\section*{Magnetic bands of a hexagonal breakdown network}

\textbf{Question.} I am working with a model of a hexagonal metal layer, as a stand-in for the breakdown network of Mg. None of its parameters is a measured value of Mg. Spinless electrons of charge $-e$ and assumed mass $m=m_e$ move in two dimensions on a triangular lattice of assumed period $a=0.32$ nm. The six shortest reciprocal vectors $\mathbf G_j$, of length $G=4\pi/(\sqrt3\,a)$, each carry the same real Fourier component of the potential, with the assumed value $V=8$ meV. The free-electron circle has the assumed radius $k=0.525\,G$ and energy $E_0=\hbar^2k^2/2m$. The field $B$ is normal to the layer and gives $N=h/(eBA)=4000$ cells of area $A=\sqrt3\,a^2/2$ per flux quantum $h/e$.

The circle overlaps its six neighbours in lenses, and curved triangles remain between the circles. An electron collects the phase $\alpha$ on a triangle side and $\beta$ on a lens side. At $E_0$ their assumed values, modulo $2\pi$, are $\alpha_0=0.5$ and $\beta_0=0.7$. They include the phases which the gaps add to the arcs, and these additions are taken as independent of energy.

What are the junction matrix and the weights of the lens, triangle and circle orbits? Where are the levels $j=0,1,2$ (those with $\alpha+\beta=\pi j/3$ at $V=0$) at the magnetic Bloch points with threefold symmetry, and how wide must their bands be at least?

\bigskip
\textbf{Answer.} The plan is to solve one crossing of two circles, join the crossings by the link phases, and use the symmetry to reduce the network determinant to one line.

\subsection*{1. Field and Bloch phases}

The data give
\begin{equation}
B=\frac{h}{eNA}=11.7\ \mathrm{T},\qquad
\hbar\omega_c=\frac{\hbar eB}{m}=1.35\ \mathrm{meV}.
\end{equation}
Let $\hbar\mathbf K=\mathbf p+e\mathbf A$ and $\ell^2=\hbar/eB$, with $B$ along $+z$. Then $[K_x,K_y]=-i/\ell^2$, and electrons run anticlockwise in $\mathbf K$ space. The guiding centre $\mathbf R=\mathbf r-\ell^2(K_y,-K_x)$ commutes with $\mathbf K$, so
\begin{equation}
e^{i\mathbf G\cdot\mathbf r}=e^{i\mathbf G\cdot\mathbf R}D_{\mathbf G},\qquad
D_{\mathbf G}=e^{i\ell^2(G_xK_y-G_yK_x)} .
\end{equation}
The operator $D_{\mathbf G}$ displaces a state by $\mathbf G$ in $\mathbf K$ space. The area of the reciprocal cell times $\ell^2$ is $2\pi N$. Since $N$ is an even integer, the factors $e^{i\mathbf G\cdot\mathbf R}$ commute and multiply without extra signs. They can be replaced by $e^{i\theta_{\mathbf G}}$, with $\theta_{\mathbf G+\mathbf G'}=\theta_{\mathbf G}+\theta_{\mathbf G'}$.

\subsection*{2. One junction}

Take $\mathbf G$ along $x$ and the lower tip of the lens, $\mathbf K=(G/2,-\kappa)$ with $\kappa=\sqrt{k^2-G^2/4}$. Put $\psi_1=\psi$ and $\psi_2=e^{i\theta_{\mathbf G}}D_{\mathbf G}\psi$, with energies $\varepsilon_1=\hbar^2\mathbf K^2/2m$ and $\varepsilon_2=\hbar^2(\mathbf K-\mathbf G)^2/2m$. Keep the resonant pair and linearise both energies about the tip. Their commutator is then
\begin{equation}
[\varepsilon_1,\varepsilon_2]=ic,\qquad
c=\hbar\omega_c\,\frac{\hbar^2G\kappa}{m}=8460\ \mathrm{meV}^2 .
\end{equation}
With $X=(\varepsilon_1-E)/\sqrt c$, $P=(\varepsilon_2-E)/\sqrt c$ and $g=V/\sqrt c$, one has $[X,P]=i$ and
\begin{equation}
X\psi_1=-g\,\psi_2,\qquad P\psi_2=-g\,\psi_1 .
\end{equation}
Using $P=-i\,d/dX$ and eliminating $\psi_1$ gives $X\psi_2'=i\gamma\psi_2$ with
\begin{equation}
\gamma=g^2=\frac{V^2}{c}=0.00756.
\end{equation}
Hence $\psi_2=A_-|X|^{i\gamma}$ for $X<0$ and $\psi_2=A_+X^{i\gamma}$ for $X>0$.

On circle 2 ($P=0$) the electron moves towards larger $X$. On circle 1 ($X=0$) it moves towards smaller $P$. So $A_-$ arrives on the lens side and $A_+$ leaves on a triangle side. The amplitudes on circle 1 follow from a Fourier transform. With a convergence factor $e^{-0^+X}$,
\begin{equation}
\int_0^\infty X^{i\gamma}e^{-iPX}dX=\Gamma(1+i\gamma)\,(iP)^{-1-i\gamma},
\end{equation}
and $\tilde\psi_1=-P\tilde\psi_2/g$ becomes $C_\pm|P|^{-i\gamma}$ for $P\gtrless0$, where
\begin{equation}
C_\pm=Z\left(A_+e^{\pm\pi\gamma/2}-A_-e^{\mp\pi\gamma/2}\right),\qquad
Z=\frac{i\,\Gamma(1+i\gamma)}{g\sqrt{2\pi}} .
\end{equation}
Here $C_+$ arrives on a triangle side and $C_-$ leaves on the lens side. Solve for the outgoing pair and use $|\Gamma(1+i\gamma)|^2=\pi\gamma/\sinh\pi\gamma$:
\begin{equation}
\begin{pmatrix}A_+\\ C_-\end{pmatrix}=
\begin{pmatrix}p&-iq\,e^{-i\chi}\\-iq\,e^{i\chi}&p\end{pmatrix}
\begin{pmatrix}A_-\\ C_+\end{pmatrix},
\end{equation}
\begin{equation}
p=e^{-\pi\gamma},\qquad q=\sqrt{1-p^2},\qquad \chi=\arg\Gamma(1+i\gamma).
\end{equation}
The breakdown probability is $p^2=e^{-2\pi\gamma}=0.954$. Further, $q=0.215$ and $\chi=-0.00436$ rad.

The upper tip is the lower one turned by half a turn about $\mathbf G/2$, so it has the same matrix. The power-law factors $|X|^{i\gamma}$ and $|P|^{-i\gamma}$ belong to the link phases, which are counted between the points where $|X|$ or $|P|$ equals 1. At the middle of a lens side the other circle's energy is $10.6\sqrt c$ away from $E_0$, and the junctions are treated as separate.

\subsection*{3. Path weights}

Take a common factor $-i$ out of each junction and put it into the links. A path with $n_1$ breakdowns and $n_2$ reflections then has the weight
\begin{equation}
(ip)^{n_1}q^{n_2}e^{i\chi(n_L-n_T)},\qquad n_L+n_T=n_2,
\end{equation}
where $n_L$ reflections are on the lens side and $n_T$ on the triangle side.

The weight of the circle falls as $V$ grows, while those of the lens and the triangle rise from zero and overtake it. The curves show the moduli $p^{n_1}q^{n_2}$ for one turn of each orbit against $V$, with $a=0.32$ nm, $k=0.525\,G$ and $N=4000$ held fixed. At the assumed $V=8$ meV, marked by the vertical line, the circle still has by far the largest weight.

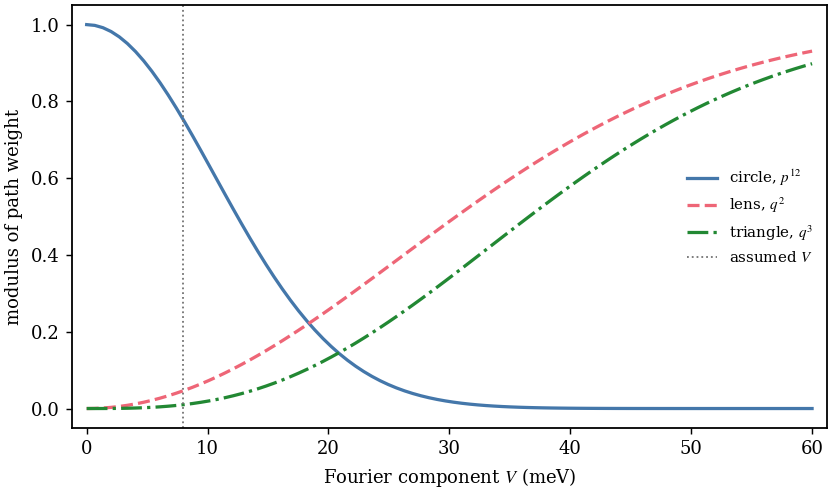

\begin{center}
\begin{tabular}{lccc}
orbit & $n_1$ & $n_2$ & modulus of weight\\ \hline
lens & 0 & 2 & $q^2=0.0464$\\
triangle & 0 & 3 & $q^3=0.0100$\\
circle & 12 & 0 & $p^{12}=0.7519$
\end{tabular}
\end{center}

\subsection*{4. From one lens to the network}

Let $a_j$ be the amplitude that arrives at lens $j$ on the central circle, with $j$ counted anticlockwise modulo 6. Its local coordinates are those of lens 1 turned by $(j-1)\pi/3$. The partner that arrives on the neighbouring circle is $a'=e^{i\theta_j}a_{j+3}$, because $D_{\mathbf G}$ times the half turn about the origin is the half turn about $\mathbf G/2$.

For $a'=\pm a_j$, the amplitude $l$ at the start of the lens side obeys $l=pa_j\mp iqe^{i\chi}e^{i\beta}l$. The outgoing amplitude is $\mp iqe^{-i\chi}a_j+pe^{i\beta}l$. Their ratio to $a_j$ is
\begin{equation}
s_\pm=e^{i\beta}\,\frac{1\mp iq\,e^{-iu}}{1\pm iq\,e^{iu}}=e^{i(\eta\pm\Delta)},\qquad u=\beta+\chi .
\end{equation}
Each numerator is the conjugate of its denominator, so $|s_\pm|=1$ and
\begin{equation}
\eta=\beta-\arctan\frac{q^2\sin2u}{1+q^2\cos2u},\qquad
\Delta=-\arctan\frac{2q\cos u}{p^2}.
\end{equation}
With $t=(s_++s_-)/2$ and $r=(s_+-s_-)/2$, the network equations are
\begin{equation}
a_{j+1}=e^{i\alpha}\left(t\,a_j+r\,e^{i\theta_j}a_{j+3}\right).
\end{equation}
They are $\det(1-SU)=0$, for junctions $S$ and links $U$, after elimination of the lens sides.

Because $\mathbf G_{j+1}=\mathbf G_j+\mathbf G_{j+2}$, the choice $\theta_j=(-1)^j\varphi$ is allowed for $\varphi=0$ and $\varphi=\pm2\pi/3$. Put $a_{j+2}=\mu a_j$ with $\mu^3=1$. Eliminating one of the two remaining amplitudes gives
\begin{equation}
\mu-2e^{i\alpha}r\mu^2\cos\varphi+e^{2i\alpha}(r^2-t^2)=0 .
\end{equation}
Insert $r=ie^{i\eta}\sin\Delta$ and $t^2-r^2=e^{2i\eta}$, then divide by $e^{i(\alpha+\eta)}\mu^2$. This yields $\sin(\alpha+\eta-\arg\mu^2)=-\cos\varphi\sin\Delta$. The solutions for the three $\mu$ combine into
\begin{equation}
\boxed{\;\alpha+\eta+(-1)^j\arcsin(\cos\varphi\,\sin\Delta)=\frac{\pi j}{3}\;}
\end{equation}
with integer $j$. The points $\varphi=\pm2\pi/3$ have the same levels, since $\cos\varphi$ is even. At $q=0$ this is $\alpha+\beta=\pi j/3$, which fixes the label.

\subsection*{5. Energies}

The derivative of a link phase with respect to energy is the transit time divided by $\hbar$. A lens side spans the angle $2\vartheta$ of the circle, with $\cos\vartheta=G/2k$ and $\vartheta=0.310$ rad. For $x=(E-E_0)/\hbar\omega_c$,
\begin{equation}
\alpha=\alpha_0+\left(\frac{\pi}{3}-2\vartheta\right)x,\qquad
\beta=\beta_0+2\vartheta x .
\end{equation}
Solving the boxed condition for $x$ and multiplying by $\hbar\omega_c$ gives $E-E_0$:

\begin{center}
\begin{tabular}{cccc}
$j$ & $\varphi=0$ (meV) & $\varphi=\pm2\pi/3$ (meV) & separation (meV)\\ \hline
0 & $-0.987$ & $-1.828$ & $0.841$\\
1 & $-0.667$ & $0.069$ & $0.736$\\
2 & $1.334$ & $1.090$ & $0.245$
\end{tabular}
\end{center}

\subsection*{6. Why the separations bound the band widths}

Two entries of one row must belong to the same band. Lower $q$ continuously to zero at fixed link phases. Neighbouring levels $j$ and $j+1$ could meet if $|\cos\varphi\sin\Delta|=1/2$. But
\begin{equation}
|\sin\Delta|\le\frac{2q}{1+q^2}=0.412<\frac12 ,
\end{equation}
and this bound falls as $q$ is lowered. Levels whose labels differ by 2 cannot meet, since their conditions differ by $2\pi/3$. The energy order at each of these Bloch points is therefore the order of $j$.

The ordered levels are continuous functions of the Bloch phases, so band $j$ contains both energies of its row. The last column thus gives lower bounds on the widths of the bands $j=0,1,2$ of this model, row by row.